\section*{Appendix: A factor of two in the position signal of an alignment mark}

\subsection*{Premises}

A mark of period $p$ is displaced by $x$ along its periodic coordinate $\xi$. It is lit at normal incidence by a coherent scalar plane wave of wavelength $\lambda$ and time dependence $e^{-i\omega t}$. The mark is taken as infinitely extended, with reflection function
\begin{equation}
r(\xi-x)=\sum_j c_j\,e^{ijK(\xi-x)},\qquad K=\frac{2\pi}{p}.
\label{eq:mark}
\end{equation}
Order $j$ thus carries the factor $e^{-ijKx}$; it leaves into a medium of index 1 at $\sin\theta_j=j\lambda/p$. An interferometer superposes the orders $+m$ and $-m$ in one mode and blocks all others, where $m$ is a positive integer and $m\lambda<p$. Up to a common phase, the two fields are
\begin{equation}
E_+=a_+e^{-imKx+i\Delta\phi},\qquad E_-=a_-e^{imKx},
\label{eq:fields}
\end{equation}
with positive amplitudes $a_\pm$ independent of $x$. The phase error $\Delta\phi$, with $|\Delta\phi|<\pi$, is the phase of $E_+$ relative to $E_-$ at $x=0$. The aligned position is the displacement nearest to zero at which the signal $I=|E_++E_-|^2$ is maximal.

\subsection*{A wrong attempt}

The following argument is wrong. Both orders come from the $m$th harmonic of the mark, which repeats after $p/m$, so the signal is assigned the period
\begin{equation}
P_{\mathrm w}=\frac{p}{m}\qquad\text{(wrong)}.
\label{eq:wrongperiod}
\end{equation}
A two-beam signal with this period, mean $I_0$ and visibility $V$ reads
\begin{equation}
I_{\mathrm w}=I_0\left[1+V\cos\left(\frac{2\pi m x}{p}-\Delta\phi\right)\right]\qquad\text{(wrong)}.
\label{eq:wrongsignal}
\end{equation}
Setting the argument of the cosine to zero gives the aligned position
\begin{equation}
x_{\mathrm w}=\frac{p\,\Delta\phi}{2\pi m}\qquad\text{(wrong)}.
\label{eq:wrongshift}
\end{equation}

\subsection*{The symptom}

Move the mark by $p/(2m)$. Each field in Eq.~\eqref{eq:fields} is multiplied by $e^{\mp i\pi}=-1$, so their sum changes sign and the intensity is unchanged. The same move reverses the cosine in Eq.~\eqref{eq:wrongsignal} and turns a maximum, $I_0(1+V)$, into a minimum, $I_0(1-V)$. For $V>0$ the attempt therefore contradicts the fields that it is meant to describe.

\subsection*{The faulty line}

The fault lies in Eq.~\eqref{eq:wrongperiod}, which gives the intensity the period of a single field. Over a displacement $p/m$ each field turns through $2\pi$, but the two turn in opposite senses, and their relative phase changes by $4\pi$. By Eq.~\eqref{eq:mark}, the cross term of two different orders $j$ and $l$ varies as $e^{-i(j-l)Kx}$ and has period $p/|j-l|$. The value $p/m$ thus belongs to order $m$ beating against the zeroth order, which is blocked here. For the pair actually detected, $|j-l|=2m$.

\subsection*{The mended derivation}

Taking the squared modulus of the sum of the fields gives
\begin{equation}
I=a_+^2+a_-^2+2a_+a_-\cos(2mKx-\Delta\phi),
\end{equation}
that is,
\begin{equation}
I=I_0\left[1+V\cos\left(\frac{4\pi m x}{p}-\Delta\phi\right)\right],
\label{eq:signal}
\end{equation}
with $I_0=a_+^2+a_-^2$ and $V=2a_+a_-/I_0$. The signal period and the aligned position are therefore
\begin{equation}
P=\frac{p}{2m},\qquad x_{\mathrm a}=\frac{p\,\Delta\phi}{4\pi m}.
\label{eq:result}
\end{equation}
Equation~\eqref{eq:signal} is unchanged by a move of $p/(2m)$, as required, and a scan over one mark period passes through $2m$ fringes, where the attempt predicts $m$. Unequal amplitudes lower $V$ but leave $x_{\mathrm a}$ unchanged.

The displacement $x$ runs over one mark period in the plot of the two signals, with $m=1$, $V=1$ and a phase error $\Delta\phi=\pi/2$, chosen large to make the shift visible. The mended signal $I$ passes through two fringes and first peaks at $x_{\mathrm a}=p/8$. The wrong signal $I_{\mathrm w}$ passes through only one and peaks twice as far out, at $x_{\mathrm w}=p/4$, where $I$ has already fallen to its mean $I_0$.

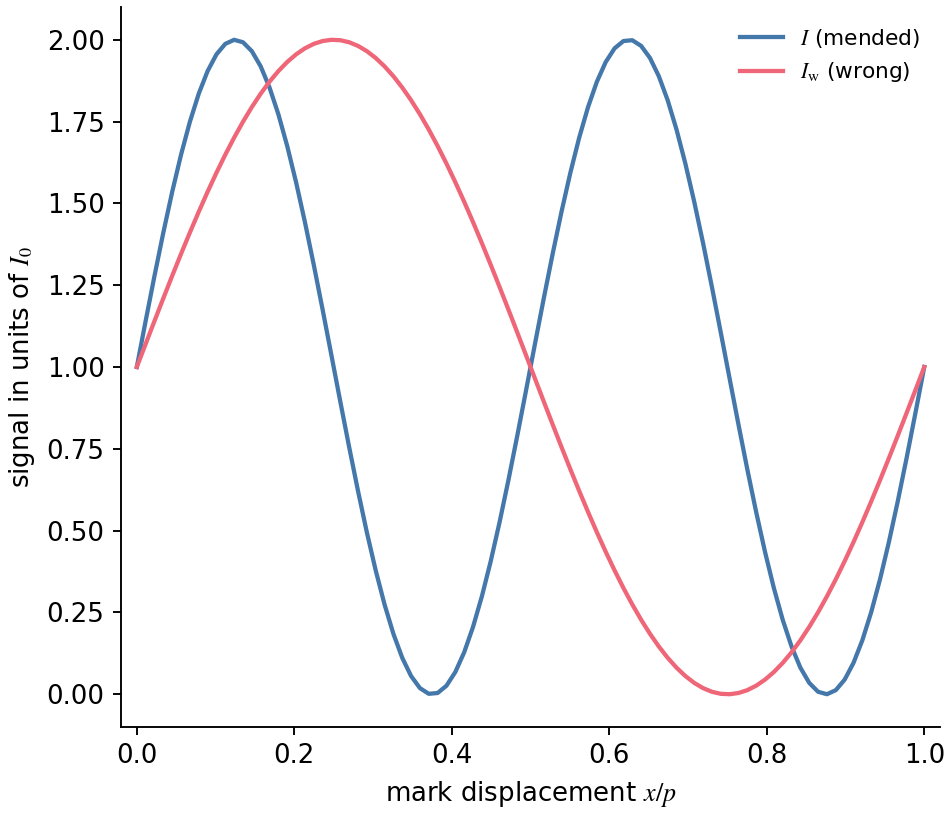

\subsection*{Size of the error below a carbon hard mask}

Model the hard mask as a flat, uniform, isotropic film with an assumed thickness $d$ of 1000 nm and an assumed index $N=n+i\kappa$, where $n$ is 1.8 and $\kappa$ is 0.05. The light is taken to cross the film once downward and once upward. With $k_0=2\pi/\lambda$, order $j$ then acquires the factor
\begin{equation}
F_j=\frac{2}{1+N}\,\frac{2q_j}{q_j+\cos\theta_j}\,e^{ik_0d(N+q_j)},\qquad q_j=\sqrt{N^2-\sin^2\theta_j},
\end{equation}
where $\operatorname{Im}q_j>0$ and the two fractions are the Fresnel transmission coefficients of the top surface for an electric field along the lines of the mark. Since $F_m=F_{-m}$, this film changes neither $V$ nor $\Delta\phi$. Its absorption multiplies $I_0$ by
\begin{equation}
A_m=\exp\left[-2k_0d\,\operatorname{Im}(N+q_m)\right].
\end{equation}
The phase error of the model is thus $\arg(c_m/c_{-m})$, which vanishes for a mark with even $r$, plus any phase difference added by the interferometer.

Take a near-infrared wavelength of 850 nm, a mark period of 4000 nm and an assumed phase error of 0.02 rad in each pair of orders. The model then gives the following values, with lengths in nm.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$m$ & $\sin\theta_m$ & $A_m$ & $P$ & $P_{\mathrm w}$ (wrong) & $x_{\mathrm a}$ & $x_{\mathrm w}$ (wrong) \\
\hline
1 & 0.2125 & 0.227 & 2000 & 4000 & 6.37 & 12.7 \\
2 & 0.4250 & 0.223 & 1000 & 2000 & 3.18 & 6.37 \\
3 & 0.6375 & 0.217 & 667 & 1333 & 2.12 & 4.24 \\
\hline
\end{tabular}
\end{center}

In every row Eq.~\eqref{eq:wrongshift} doubles the shift, overstating it by 6.37 nm for $m=1$ and by 2.12 nm for $m=3$. If the known phase error is compensated by subtracting $x_{\mathrm w}$ from the aligned position, the residual is
\begin{equation}
x_{\mathrm a}-x_{\mathrm w}=-\frac{p\,\Delta\phi}{4\pi m}=-x_{\mathrm a}.
\end{equation}
The faulty correction leaves a misalignment as large as the uncorrected one, with the opposite sign.